Survival of a cluster anion chain in a germane–hydrogen discharge

Problem

A germane–hydrogen discharge runs at a pressure p = 100 Pa and a gas temperature T = 400 K, with a germane mole fraction y = 2 %. Treat the gas as ideal and uniform.

Model particle nucleation as a chain of germanium hydride anions starting from A_0 = GeH₃⁻. Each step irreversibly adds one germane molecule, the monomer:

A_j + GeH₄ → A_(j+1) + H₂.

The index j counts additions. An anion that completes N additions counts as a nucleus and leaves the chain. Before that, it can be lost by recombination with a positive ion or by escape to the walls. A lost anion does not return. The monomer density n_m and the positive-ion density n₊ are held fixed, and all rates per anion are independent of time and cluster size.

The following parameters are assumed, so the results belong to this model:

• Addition rate coefficient: k = 10⁻¹¹ cm³/s
• Recombination rate coefficient: k_rec = 5 × 10⁻⁸ cm³/s
• Positive-ion density: n₊ = 2 × 10⁹ cm⁻³
• Additions needed for a nucleus: N = 100
• Production rate of A_0: S = 10¹¹ cm⁻³ s⁻¹
• Wall escape rate: ν_w = 0 in case 1 (complete trapping) and ν_w = 300 s⁻¹ in case 2 (leaky trapping)

(a) Derive the fraction P_N of initial anions that complete N additions.
(b) Find P_N and the steady nucleation rate in both cases.
(c) Establish when P_N is exponential in the loss rate.
(d) Find the wall escape rate that gives P_N = 10⁻⁶. Then find the germane fraction that meets the same target with complete trapping.

Solution

(a) Survival probability

Each anion adds monomers at the rate r = k n_m and is lost at the rate ν_L = k_rec n₊ + ν_w. Both rates have the unit s⁻¹.

Follow an anion created as A_0 at t = 0, and let f_j(t) be the probability that it is in state j. Growth and loss both empty a state, while growth from the preceding state fills it:

df_0/dt = −(r + ν_L) f_0,
df_j/dt = r f_(j−1) − (r + ν_L) f_j, for 1 ≤ j ≤ N − 1.

Substitute f_j = g_j exp[−(r + ν_L)t]. The equations become g_0 = 1 and dg_j/dt = r g_(j−1), with g_j(0) = 0 for j ≥ 1. Successive integration gives g_j = (rt)^j/j!, so

f_j(t) = [(rt)^j/j!] exp[−(r + ν_L)t].

The probability of completing the last addition between t and t + dt is r f_(N−1) dt. Integrate over all times, using ∫₀^∞ t^m exp(−at) dt = m!/a^(m+1) for a > 0 and integer m ≥ 0:

P_N = ∫₀^∞ r f_(N−1) dt = [r/(r + ν_L)]^N.

With the dimensionless loss ratio x = ν_L/(k n_m), this reads

P_N = (1 + x)^(−N).   (1)

Each addition therefore contributes one survival factor 1/(1 + x). The same integral with an extra factor t gives the mean arrival time of the survivors:

τ = (1/P_N) ∫₀^∞ t r f_(N−1) dt = N/(r + ν_L).   (2)

(b) Numerical values

The ideal gas law, with Boltzmann's constant k_B, fixes the monomer density and hence the addition rate:

n_m = y p/(k_B T) = 3.62 × 10¹⁴ cm⁻³,
r = (10⁻¹¹ cm³/s)(3.62 × 10¹⁴ cm⁻³) = 3620 s⁻¹.

The recombination rate is

k_rec n₊ = (5 × 10⁻⁸ cm³/s)(2 × 10⁹ cm⁻³) = 100 s⁻¹.

Every new anion has the same chance P_N, so the steady nucleation rate per unit volume is J = S P_N. Equations (1) and (2) give:

Case 1: ν_L = 100 s⁻¹, x = 0.0276, P_N = 0.0656, τ = 26.9 ms, J = 6.56 × 10⁹ cm⁻³ s⁻¹.

Case 2: ν_L = 400 s⁻¹, x = 0.110, P_N = 2.82 × 10⁻⁵, τ = 24.9 ms, J = 2.82 × 10⁶ cm⁻³ s⁻¹.

Raising the loss rate by a factor of 4.0 cuts the nucleation rate by a factor of 2300.

(c) Exponential dependence on trapping

From equation (1), ln P_N = −N ln(1 + x). Integrating the inequality 1 − s < 1/(1 + s) < 1 from s = 0 to x > 0 gives x − x²/2 < ln(1 + x) < x. Multiplying by −N and exponentiating yields

exp(−Nx) < P_N < exp(−Nx) exp(Nx²/2).   (3)

For losses weak enough that Nx²/2 ≪ 1, the bounds close in and

P_N ≈ exp[−N ν_L/(k n_m)].   (4)

The exponent is the loss-free growth time N/r = 27.6 ms divided by the anion lifetime 1/ν_L. Trapping sets that lifetime through ν_w, so it enters the nucleation rate in the exponent.

In case 1, equation (4) gives 0.0632. The ratio of equation (1) to this estimate is 1.038, within the bound exp(Nx²/2) = 1.039. In case 2, equation (4) gives 1.60 × 10⁻⁵, and the ratio is 1.77, within the bound 1.84. A small x by itself therefore does not make equation (4) accurate when the chain is long.

(d) Meeting the target

Solve equation (1) for the loss ratio that gives the target P* = 10⁻⁶:

x* = (P*)^(−1/N) − 1 = 0.148.

At the original germane fraction, the required wall escape rate is

ν_w = x* r − k_rec n₊ = 537 s⁻¹ − 100 s⁻¹ = 437 s⁻¹.

With complete trapping, the addition rate must instead fall to r* = k_rec n₊/x* = 675 s⁻¹. At fixed p, T, k, k_rec and n₊, the rate r is proportional to y, so the required germane fraction is

y* = y r*/r = 0.373 %.

Because P_N decreases monotonically with x, a faster wall escape or a lower germane fraction than these values keeps the survival probability below the target.

The survival probability falls almost exponentially as the wall escape rate grows, from 0.0656 with complete trapping to the target at ν_w = 437 s⁻¹. The curves show equations (1) and (4) for N = 100, with y = 2 % and k_rec n₊ = 100 s⁻¹ held fixed. The estimate (4), a straight line on the logarithmic scale, always lies below the exact result, and the gap widens as the trap becomes leakier.

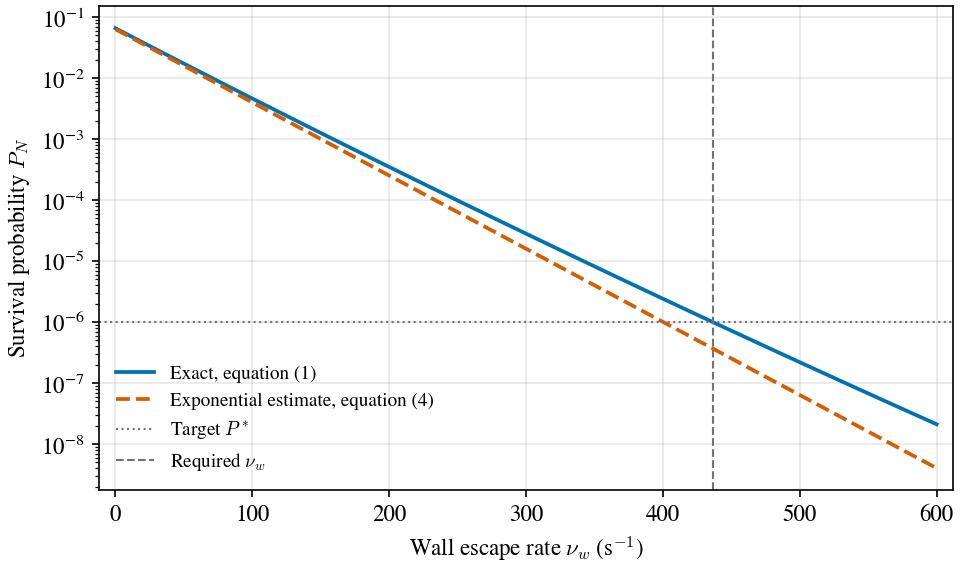

